### Boron front in silicon at 950 °C: comments on the constant-speed profile

**On the premises.** Depth $x$ runs inward from the surface. Boron is a fully ionized acceptor of concentration $C$ in a half-space that holds none at $t=0$; from then on the surface concentration is fixed. Holes obey Boltzmann statistics and carry no net current, the layer is locally neutral, and $D=D_i\,p/n_i$ with constant $D_i$ and $n_i$. The model uses assumed values $D_i=$ 4 × 10⁻¹⁵ cm²/s and $n_i=$ 5 × 10¹⁸ cm⁻³.

**On "with its self-field".** Write $u=p/n_i$. Neutrality and $np=n_i^2$ give $C=n_i(u-1/u)$. Zero hole current gives the field $E=(k_BT/q)\,\partial_x\ln p$, which drives the negative ions towards smaller $p$. With the Einstein relation,

$$J=-D\left(\frac{\partial C}{\partial x}+C\,\frac{\partial \ln p}{\partial x}\right)=-\frac{D}{p}\frac{\partial (Cp)}{\partial x}=-2D_i n_i\,u\,\frac{\partial u}{\partial x},$$

because $Cp=p^2-n_i^2$.

**On "a locally steady front".** A profile that moves inward unchanged at speed $v$ has $J=vC$; the integration constant vanishes because $J$ and $C$ both vanish deep inside. Hence $dx=-(2D_i/v)\,u^2\,du/(u^2-1)$, and

$$x_0-x=\frac{2D_i}{v}\left[u-\frac12\ln\frac{u+1}{u-1}\right].$$

The bracket is zero at $u_*=$ 1.200, so $x_0$ is the depth $X$ of the contour $p=u_*n_i$. For $u\to1$,

$$C\to 4e^{-2}\,n_i\,e^{-(x-X)v/D_i},$$

a tail of length $\ell=D_i/v$.

**Wrong attempt: its answer is false.** The contour is at $X_1=$ 100 nm and moves at $v_1=$ 0.1 nm/s. Find the further time until it reaches $X_2=$ 300 nm, and the tail length there.

> The front is steady, so $dX/dt=v_1$ from $X_1$ to $X_2$. The time is $(X_2-X_1)/v_1=$ 2000 s, and the tail length is still $D_i/v_1=$ 4 nm.

**The symptom.** Continue the constant-speed profile back to $x=0$. Its surface value $u_s$ must satisfy

$$u_s-\frac12\ln\frac{u_s+1}{u_s-1}=\frac{v_1X}{2D_i}.$$

This demands a surface hole concentration of 6.29 × 10¹⁹ cm⁻³ at $X_1$ and 1.88 × 10²⁰ cm⁻³ at $X_2$. The premise fixes the surface concentration, and with it $p(0)$.

**The faulty line.** It is "$dX/dt=v_1$ from $X_1$ to $X_2$". A profile that is steady across the thin front at one instant was given one speed for the whole journey.

**Mended: the speed.** The diffusion equation and its conditions are unchanged under $x\to\lambda x$, $t\to\lambda^2t$. Their unique solution therefore depends on $x/\sqrt t$ alone, and every contour obeys $X\propto\sqrt t$. Thus

$$v=\frac{dX}{dt}=\frac{X}{2t},\qquad vX=v_1X_1.$$

**Mended: where the steady profile may be used.** Since $\partial_tC=-(x/2t)\,\partial_xC$, integrating the conservation law from $x$ to infinity, and then by parts, gives

$$J=\frac1{2t}\left[xC+\int_x^\infty C\,dx'\right],\qquad \frac{J}{vC}=\frac xX+\frac{1}{XC}\int_x^\infty C\,dx'.$$

On the constant-speed profile the last term equals $uD_i/(vX)$. The balance $J=vC$ thus holds to leading order where $|x-X|\ll X$ and $uD_i/v\ll X$. Evaluated on that profile for $X_1$, the ratio $J/(vC)$ is 1.05 at the contour but 0.503 at the surface. The steady formula belongs to the front, with the speed of the moment.

**Mended: the answer.** Integrating $dt=X\,dX/(v_1X_1)$ gives

$$\Delta t=\frac{X_2^2-X_1^2}{2v_1X_1}=\text{4000 s}.$$

To leading order in $D_i/(vX)$, the tail length at $X_2$ is

$$\ell_2=\frac{D_i}{v_2}=\frac{D_iX_2}{v_1X_1}=\text{12 nm}.$$

**The size of the error.** The true time is longer than the wrong one by the factor $(X_1+X_2)/(2X_1)=$ 2. The tail is longer by $X_2/X_1=$ 3. The front slows as $1/X$, so its intrinsic rounding widens in proportion to its depth, and $\ell/X$ stays at 0.0400. The values in nanometres and seconds are those of the model with its assumed $D_i$ and the stated front readings.

Contour depth $X$ is plotted against the further time $\Delta t$ since the reading at $X_1=$ 100 nm, with $v_1=$ 0.1 nm/s held fixed. The constant-speed line touches the true curve only at the start and then runs ahead of it, reaching $X_2=$ 300 nm after 2000 s, while the slowing front needs 4000 s.

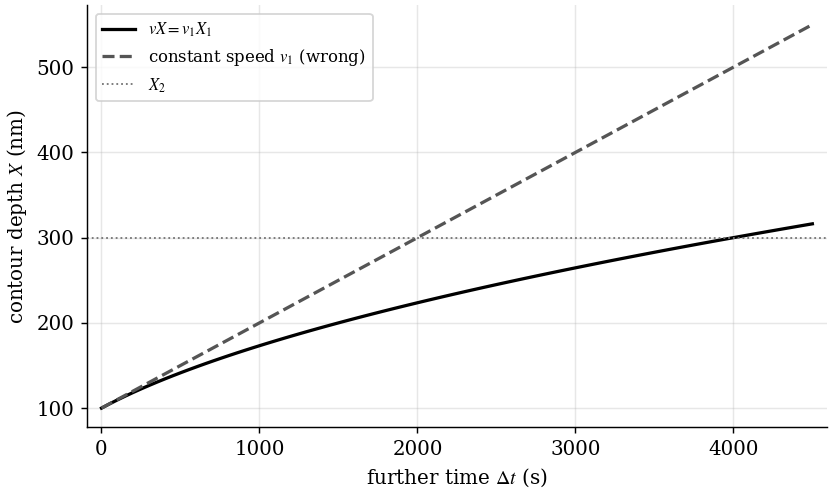

